## Do multiple reflections change the height error of a level sensor?

**Question.** A scanner's level sensor sends a collimated beam onto the wafer at angle $\theta$ from the normal and finds the height from the centroid of the reflected light. My wafer has a spin-on carbon hard mask, of thickness $d$ and index $n$, over tungsten. With reflected powers $R_1$ from the top and $R_2$ from the bottom of the film, added incoherently, the surface should look too low by

$$z_0=d\,\frac{R_2}{R_1+R_2}\,\frac{\cos\theta}{\sqrt{n^2-\sin^2\theta}} .$$

This neglects multiple reflections. Where does that enter, and how much does it cost?

---

**Answer.** It enters where the sum over emerging beams is cut off after two terms. Restoring the third beam makes the surface look lower still.

**Shift per round trip.** Take flat, parallel interfaces and air above. Let $\theta'$ be the angle in the film, with $\sin\theta=n\sin\theta'$. Successive beams leave the film $2d\tan\theta'$ apart along the surface, hence $2d\tan\theta'\cos\theta$ apart across the beam. A bare surface lowered by $D$ shifts its beam by $2D\sin\theta$. Equating the two shifts, each round trip counts as a depth

$$\delta=\frac{d\tan\theta'\cos\theta}{\sin\theta}=\frac{d\cos\theta}{\sqrt{n^2-\sin^2\theta}} .$$

**All the beams.** Let $R_2$ be the power, relative to the incident power, that emerges after one reflection at the bottom. Each further round trip multiplies the power by $q=\rho\,\rho_b A^2$, where $\rho$ and $\rho_b$ are the reflectances of the top and bottom interfaces and $A$ is the power transmission of one pass through the film. Beam $m\ge1$ then has power $R_2q^{m-1}$ and apparent depth $m\delta$. If the detector collects every beam and the interference terms average to zero over the source spectrum, the centroid gives

$$z=\delta\,\frac{\sum_{m\ge1} mR_2q^{m-1}}{R_1+\sum_{m\ge1}R_2q^{m-1}}
=\frac{\delta R_2}{(1-q)\,[R_1(1-q)+R_2]} .$$

Setting $q=0$ returns $z_0$. That is the assumption.

**First correction.** With $f=R_2/(R_1+R_2)$, expand in $q$ at fixed $R_1$ and $R_2$:

$$z= z_0\,[1+(2-f)\,q+O(q^2)] .$$

The 2 comes from the third beam's doubled depth, and the $-f$ from its share of the total power. Since $f\le1$, the correction is positive.

**Size for carbon over tungsten.** Take a model stack with $d$ = 1000 nm, $\theta$ = 70° and s-polarised light. I assume $n$ = 1.7, $\rho_b$ = 0.5 at the tungsten and $A$ = 0.9. Treating $n$ as real at the top interface, Fresnel's formula gives

$$\rho=\left(\frac{\cos\theta-\sqrt{n^2-\sin^2\theta}}{\cos\theta+\sqrt{n^2-\sin^2\theta}}\right)^2,\qquad R_1=\rho,\qquad R_2=(1-\rho)^2\rho_bA^2 .$$

| Quantity | Value |
|---|---|
| $R_1$ | 0.373 |
| $R_2$ | 0.159 |
| $q$ | 0.151 |
| Two-beam error $z_0$ | 72.1 nm |
| First correction $z_0(2-f)q$ | 18.6 nm |
| Error with all beams $z$ | 95.0 nm |

The first correction is 25.7% of the two-beam error, and the higher orders add another 4.37 nm. In this model, then, a height offset computed from two beams leaves 22.9 nm uncorrected.

The gap between the two-beam error and the error with all beams widens as the bottom interface reflects more. The errors are plotted against $\rho_b$ for the same film, with $d$ = 1000 nm, $\theta$ = 70°, $n$ = 1.7 and $A$ = 0.9 held fixed. The first correction closes most of the gap, but it too falls further behind the full sum as $\rho_b$ grows.

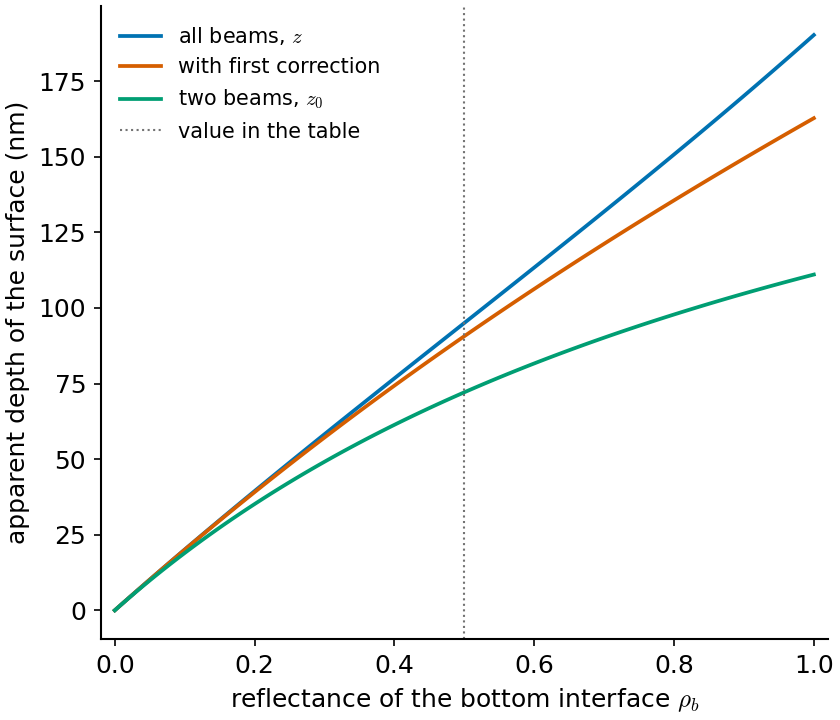

**A check on the full sum.** For a lossless film on a perfect mirror, $A=\rho_b=1$, so $q=\rho$ and $R_2=(1-\rho)^2$. The full expression then gives $z=\delta$, whatever the top reflectance $\rho<1$. The two-beam formula gives less than $\delta$ whenever $\rho>0$, because it leaves out the light that emerges later.